# Temperature at which a cryogenic passivation film vanishes on warming

A condensed SiF$_4$ layer of uniform thickness $h_0$ covers a silicon wafer at temperature $T_0$. The plasma is off, and the wafer is warmed at a constant rate. The layer thins by thermal loss until none is left. The temperature of disappearance follows from the loss law and the ramp.

## Premises and result

Temperatures are absolute, $k$ is Boltzmann's constant, and $E$ is an energy per molecule.

- The ramp is linear: $T = T_0 + bt$ with $b>0$.
- Film and wafer share one temperature, the same everywhere on the wafer.
- While film remains, its thickness falls at the rate $r(T) = r_0\,e^{-E/kT}$. This rate doesn't depend on the thickness left, and $r_0$ and $E$ are constants.
- Nothing condenses again, and nothing but this thermal loss removes the film.

Let $T_v$ be the temperature at which the thickness reaches zero. Define

$$G(T)=\frac{r_0 kT^2}{bE}\,e^{-E/kT}.$$

$G$ rises continuously from zero without bound as $T$ rises from zero, so the equation $h_0=G(T_f)$ has one solution $T_f$:

$$\boxed{h_0=\frac{r_0 kT_f^2}{bE}\,e^{-E/kT_f}}$$

The claim is that $T_v$ lies near $T_f$ under two conditions. With

$$x=\frac{E}{kT},\qquad x_0=\frac{E}{kT_0},\qquad x_v=\frac{E}{kT_v},\qquad U=x_0-x_v,$$

they read $x_v\gg1$ and $e^{-U}\ll1$. The second has a direct meaning: $e^{-U}=r(T_0)/r(T_v)$ is the loss rate at the start divided by the loss rate at the end.

Both derivations show that $h_0=q_v\,G(T_v)$, with a factor $q_v$ that tends to 1 when $x_v$ and $U$ grow without bound.

## Derivation 1: integrate the loss over the ramp

**Step 1. Add up the loss.** Since $dt=dT/b$, the film is gone when

$$h_0=\frac{r_0}{b}\int_{T_0}^{T_v}e^{-E/kT}\,dT .$$

**Step 2. Measure the exponent from the end of the ramp.** Substitute

$$u=\frac{E}{k}\left(\frac1T-\frac1{T_v}\right),\qquad T=\frac{T_v}{1+u/x_v}.$$

Then $u=U$ at $T_0$ and $u=0$ at $T_v$. The two parts of the integrand become

$$e^{-E/kT}=e^{-x_v}e^{-u},\qquad dT=-\frac{T_v}{x_v}\,\frac{du}{(1+u/x_v)^2}.$$

Because $T_v/x_v=kT_v^2/E$, and the minus sign exchanges the limits,

$$h_0=\frac{r_0kT_v^2}{bE}\,e^{-x_v}\,J,\qquad J=\int_0^{U}\frac{e^{-u}}{(1+u/x_v)^2}\,du .$$

No approximation has been made so far, and $J$ is the factor $q_v$.

**Step 3. Enclose the integral.** The function $(1+y)^{-2}$ is convex for $y\ge0$, so it lies on or above its tangent at $y=0$. It also doesn't exceed 1:

$$1-2y\le\frac1{(1+y)^2}\le1 .$$

Put $y=u/x_v$, multiply by $e^{-u}$ and integrate. The lower side gives

$$\int_0^U e^{-u}\left(1-\frac{2u}{x_v}\right)du=1-e^{-U}-\frac{2}{x_v}\left[1-(1+U)e^{-U}\right].$$

The square bracket is smaller than 1, hence

$$1-e^{-U}-\frac2{x_v}<J<1-e^{-U}.$$

**Step 4. Apply the conditions.** For $x_v\gg1$ and $e^{-U}\ll1$ both bounds approach 1. Then $J\to1$ and $h_0\to G(T_v)$, which is the stated relation.

## Derivation 2: follow a ratio that relaxes to one

This route evaluates no integral over the Arrhenius factor. It follows the loss as a differential equation in temperature.

**Step 1. Build a scale for the loss.** The rate obeys

$$\frac{dr}{dT}=\frac{E}{kT^2}\,r ,$$

so $kT^2/E$ is the local temperature interval for an e-fold change of the rate. The ramp crosses this interval in the time $kT^2/(bE)$. Rate times time gives a thickness, $r(T)\,kT^2/(bE)=G(T)$.

**Step 2. Compare the actual loss with this scale.** Let $L(T)$ be the thickness lost since the start, and let $q=L/G$. The derivatives are

$$\frac{dL}{dT}=\frac{r}{b}=\frac{E}{kT^2}\,G,\qquad \frac{dG}{dT}=\left(\frac{E}{kT^2}+\frac2T\right)G .$$

The quotient rule gives

$$\frac{dq}{dT}=\frac{E}{kT^2}\left[1-q\left(1+\frac{2kT}{E}\right)\right].$$

**Step 3. Use a natural clock.** Let $s=x_0-x$. It starts at zero, increases on warming, and satisfies $ds/dT=E/(kT^2)$. Therefore

$$\frac{dq}{ds}=1-q\left(1+\frac2x\right),\qquad q(0)=0 .$$

**Step 4. Bound the ratio from above.** Since $q\ge0$, multiplication by $e^s$ gives

$$\frac{d}{ds}\left(e^{s}q\right)=e^s\left(1-\frac{2q}{x}\right)\le e^s .$$

Integration from $0$ to $s$ yields $q\le1-e^{-s}$.

**Step 5. Bound the ratio from below.** Let $a=1+2/x_v$. Up to the disappearance of the film $x\ge x_v$, so $a\ge1+2/x$ and

$$\frac{d}{ds}\left(e^{as}q\right)=e^{as}\left[1+q\left(a-1-\frac2x\right)\right]\ge e^{as}.$$

Integration yields $q\ge(1-e^{-as})/a$.

**Step 6. Read off the end.** At $T_v$ the loss equals $h_0$ and $s=U$. Thus $h_0=q_v\,G(T_v)$ with

$$\frac{1-e^{-aU}}{1+2/x_v}\le q_v\le1-e^{-U}.$$

For $x_v\gg1$ and $e^{-U}\ll1$ both sides approach 1, and $h_0\to G(T_v)$ follows again.

## From the factor to the temperature

A factor $q_v$ near 1 must still be turned into a statement about temperature. Because $q_v<1$, $G(T_v)>h_0=G(T_f)$. As $G$ increases with $T$, **the film vanishes slightly above $T_f$, never below it**, where the size of the shift is bounded as follows.

Let $x_f=E/kT_f$. In terms of $x$, $G$ is proportional to $e^{-x}/x^2$, so

$$\ln\frac1{q_v}=\ln\frac{G(T_v)}{G(T_f)}=\int_{x_v}^{x_f}\left(1+\frac2x\right)dx\ge x_f-x_v .$$

With $T_v-T_f=(T_v/x_f)(x_f-x_v)$ this becomes

$$0<T_v-T_f\le\frac{T_v}{x_f}\,\ln\frac1{q_v}.$$

The relative shift tends to zero under the two conditions, which completes both derivations.

## Solving for the temperature

$T_f$ stands both in the prefactor and in the exponent. Written in $x_f$, the relation is

$$x_f^2e^{x_f}=A,\qquad A=\frac{r_0E}{b\,k\,h_0}.$$

Taking the square root and dividing by 2 gives $(x_f/2)e^{x_f/2}=\sqrt A/2$. Hence

$$x_f=2\,W\!\left(\frac{\sqrt A}{2}\right),\qquad T_f=\frac{E}{kx_f},$$

where $W$ is the principal branch of the Lambert function. For hand calculation, repeat $x\leftarrow\ln A-2\ln x$. Near the solution each pass multiplies the error by about $-2/x_f$, so the iteration converges for $x_f>2$ from a nearby start.

## Worked example

A layer of 20 nm is warmed from 80 K at 0.1 K/s. The model uses an assumed energy $E$ of 0.3 eV and an assumed prefactor $r_0$ of 4 × 10¹² nm/s. The temperatures below therefore belong to this model layer and are not measured properties of SiF$_4$.

1. The dimensionless group is $A=$ 6.96 × 10¹⁵.
2. Starting from $x=$ 30, the iteration gives 29.68 and then 29.70. The Lambert function gives $x_f=$ 29.70.
3. The formula gives $T_f=$ 117.23 K.
4. Numerical solution of the loss integral in Derivation 1, Step 1, gives $T_v=$ 117.46 K.

The shift is 0.23 K. The bound of Derivation 2 on $q_v$ limits it to 0.26 K. The ratio of starting to final loss rate is 9.4 × 10⁻⁷, and $2/x_v$ is 0.067.

The relation can also be checked as rate times time. At $T_f$ the film loses 0.507 nm/s, and the ramp crosses the interval $kT_f^2/E=$ 3.95 K in 39.5 s. Their product is the initial thickness, 20 nm.

**How late does the film go?** Half the film is lost when $L=h_0/2$. The same derivation applies with $h_0/2$ in place of $h_0$, and gives 114.72 K. The loss integral gives 114.94 K. The second half of the film thus disappears within the last 2.5 K of a warm-up that spans 37.5 K.

How closely does the formula follow the actual loss near the end of the warm-up? The plot shows the lost thickness $L$ from the loss integral and its scale $G$ for the model layer, warmed from 80 K at 0.1 K/s; above $h_0$ the curves apply only to a thicker layer. $L$ runs slightly below $G$ and therefore reaches both $h_0/2$ and $h_0$ at a slightly higher temperature.

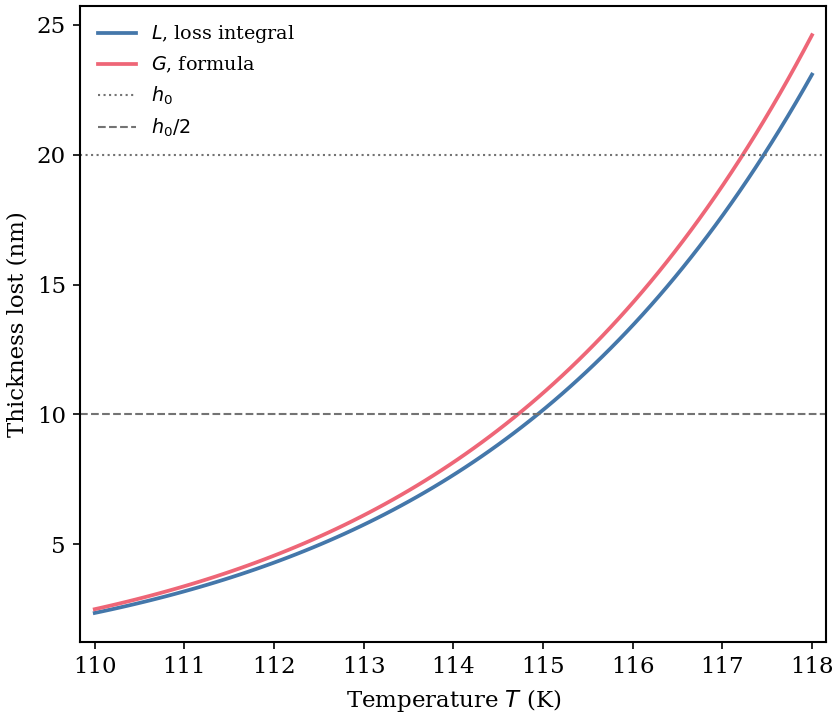

## Effect of ramp rate and thickness

The relation contains $b$ and $h_0$ through their product alone. Doubling the ramp rate shifts $T_f$ exactly as much as doubling the thickness. Since $d\ln G/d\ln T=x+2$,

$$\frac{dT_f}{d\ln(bh_0)}=\frac{T_f}{x_f+2}.$$

For the same model layer:

| Ramp rate (K/s) | $T_f$ from the formula (K) | $T_v$ from the loss integral (K) |
|---:|---:|---:|
| 0.01 | 109.27 | 109.46 |
| 0.1 | 117.23 | 117.46 |
| 1 | 126.39 | 126.68 |

A faster ramp moves the disappearance to a higher temperature because less time is spent at each temperature.

## What each route assumes

**Both routes** use the premises listed at the start: a linear ramp, one common temperature, a loss rate independent of remaining thickness, constant $r_0$ and $E$, and no other gain or loss. Both replace $q_v$ by 1 at the end, which requires $x_v\gg1$ and $e^{-U}\ll1$.

**Derivation 1** takes the whole thermal history as one integral, with zero loss at $T_0$. Its approximation rests on the convexity of $(1+y)^{-2}$. The condition $x_v\gg1$ makes the denominator in $J$ close to 1 where $e^{-u}$ has its weight, and $e^{-U}\ll1$ lets the upper limit go to infinity.

**Derivation 2** takes the local balance between loss and its scale $G$. Its approximation rests on two differential inequalities. The condition $x_v\gg1$ places the lower bound near 1, and $e^{-U}\ll1$ gives the ratio enough warming to forget its starting value. This route also admits a loss already present at $T_0$: if $q(0)=q_0\ge0$ and $h_0$ is counted before that loss, Step 4 becomes

$$q\le1-e^{-s}+q_0e^{-s},$$

while the lower bound of Step 5 still holds. The same relation then follows if $q_0e^{-U}\ll1$ as well.